\section*{Worked problem: largest uniform plating current in a via}

\subsection*{Problem}

A cylindrical interposer via of diameter $2R=50\,\mu\mathrm{m}$ and depth $L=300\,\mu\mathrm{m}$ is plated from copper sulfate. The Cu$^{2+}$ concentration across its mouth is held at $c_0=0.9\,\mathrm{mol/L}$. Each deposited ion takes $n=2$ electrons, and $F=96485\,\mathrm{C/mol}$.

Use the following model. The geometry is fixed, and ions move by steady diffusion alone, with an assumed constant diffusivity $D=500\,\mu\mathrm{m^2/s}$. Sidewall and floor carry the same cathodic current density $i>0$, all of which deposits copper.

(a) Derive the mean concentration at the floor. (b) Find the current density $i_{\max}$ at which it vanishes, and evaluate the floor concentration at $i=1.0\,\mathrm{mA/cm^2}$. (c) Bound the current density at which the local concentration first vanishes.

\subsection*{Solution}

\textbf{(a)} Let $z$ run from the mouth ($z=0$) to the floor ($z=L$), and let $\bar c(z)$ be the concentration averaged over the cross-section. Each plated surface consumes ions at the flux $i/(nF)$. In the steady state, the ions diffusing through the plane at $z$ supply the floor and the sidewall below that plane. Fick's law, integrated over the cross-section, gives
\begin{equation}
-\pi R^2 D\,\frac{d\bar c}{dz}=\frac{i}{nF}\left[\pi R^2+2\pi R(L-z)\right].
\end{equation}
Define $g=i/(nFD)$, a concentration gradient in $\mathrm{mol/m^4}$. Integrating from $\bar c(0)=c_0$ yields
\begin{equation}
\bar c(z)=c_0-g\left(z+\frac{2Lz-z^2}{R}\right).
\end{equation}
The mean falls monotonically with depth, and at the floor
\begin{equation}
\bar c(L)=c_0-\frac{i\Lambda}{nFD},\qquad \Lambda=\frac{L^2}{R}+L .
\end{equation}
The term $L^2/R$ comes from the sidewall and the term $L$ from the floor.

\textbf{(b)} Setting $\bar c(L)=0$ gives
\begin{equation}
i_{\max}=\frac{nFDc_0}{L^2/R+L}.
\end{equation}
With $R=25\,\mu\mathrm{m}$,
\begin{equation}
\Lambda=3.60\,\mathrm{mm}+0.30\,\mathrm{mm}=3.90\,\mathrm{mm}.
\end{equation}
The numerator is
\begin{equation}
\begin{aligned}
nFDc_0&=2\,(96485\,\mathrm{C/mol})\,(5.00 \times 10^{-10}\,\mathrm{m^2/s})\,(900\,\mathrm{mol/m^3})\\
&=86.8\,\mathrm{mA/m},
\end{aligned}
\end{equation}
so for this model
\begin{equation}
i_{\max}=\frac{86.8\,\mathrm{mA/m}}{3.90\,\mathrm{mm}}
=22.3\,\mathrm{A/m^2}=2.23\,\mathrm{mA/cm^2}.
\end{equation}
This density refers to the plated area $2\pi RL+\pi R^2$ inside the via and corresponds to $1.09\,\mu\mathrm{A}$ per via. At $i=1.0\,\mathrm{mA/cm^2}$,
\begin{equation}
\bar c(L)=c_0\left(1-\frac{i}{i_{\max}}\right)=0.496\,\mathrm{mol/L}.
\end{equation}

\textbf{(c)} With $r$ the distance from the axis, write the local concentration as
\begin{equation}
c(r,z)=\bar c(z)-g\left(\frac{r^2}{2R}-\frac{R}{4}\right)+u(r,z).
\end{equation}
The first two terms together satisfy Laplace's equation, because their axial and radial contributions are $2g/R$ and $-2g/R$. They also meet the flux conditions $-\partial_r c=g$ on the sidewall and $-\partial_z c=g$ on the floor. Hence $u$ is harmonic and has zero normal derivative on both surfaces.

At the mouth, $c=c_0$ requires $u=g\,(r^2/2R-R/4)$, which lies between $-gR/4$ and $gR/4$. By the maximum principle, $|u|\le gR/4$ throughout the via, so $c\ge\bar c(L)-gR/2$. The smallest local concentration also cannot exceed the floor mean $\bar c(L)$. The current density $i_*$ at which $c$ first vanishes therefore obeys
\begin{equation}
\frac{nFDc_0}{\Lambda+R/2}\le i_*\le i_{\max}.
\end{equation}
For this via the lower bound is $2.219\,\mathrm{mA/cm^2}$ and the upper bound is $2.227\,\mathrm{mA/cm^2}$. The largest uniform current density that the model can sustain thus lies at most $0.32\,\%$ below $i_{\max}$.

The depth $L$ is varied in the figure, which shows both bounds on $i_*$ at fixed $R=25\,\mu\mathrm{m}$, $c_0=0.9\,\mathrm{mol/L}$ and $D=500\,\mu\mathrm{m^2/s}$. Near $L=R$, $i_{\max}$ crosses over from the $1/L$ dependence set by the floor to the $1/L^2$ dependence set by the sidewall. The two bounds differ noticeably for shallow vias but merge for deep ones such as this via with $L=300\,\mu\mathrm{m}$, where doubling the depth cuts the sustainable current density to about a quarter.

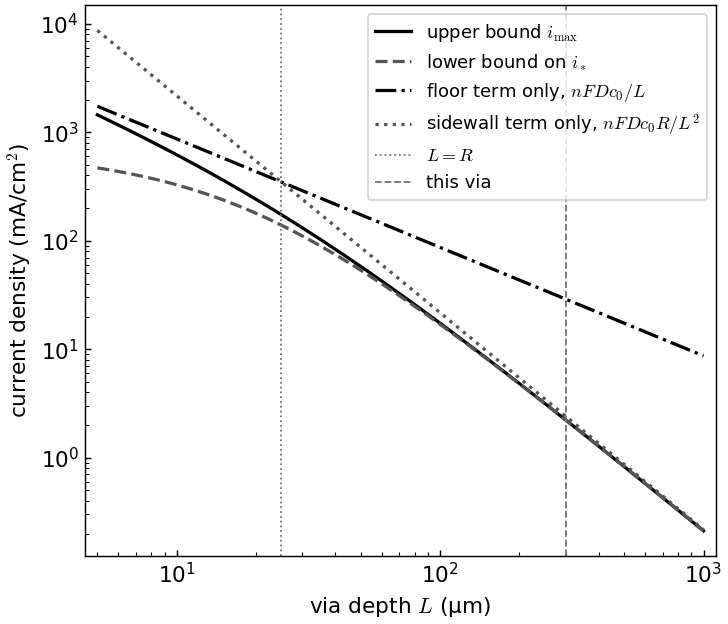

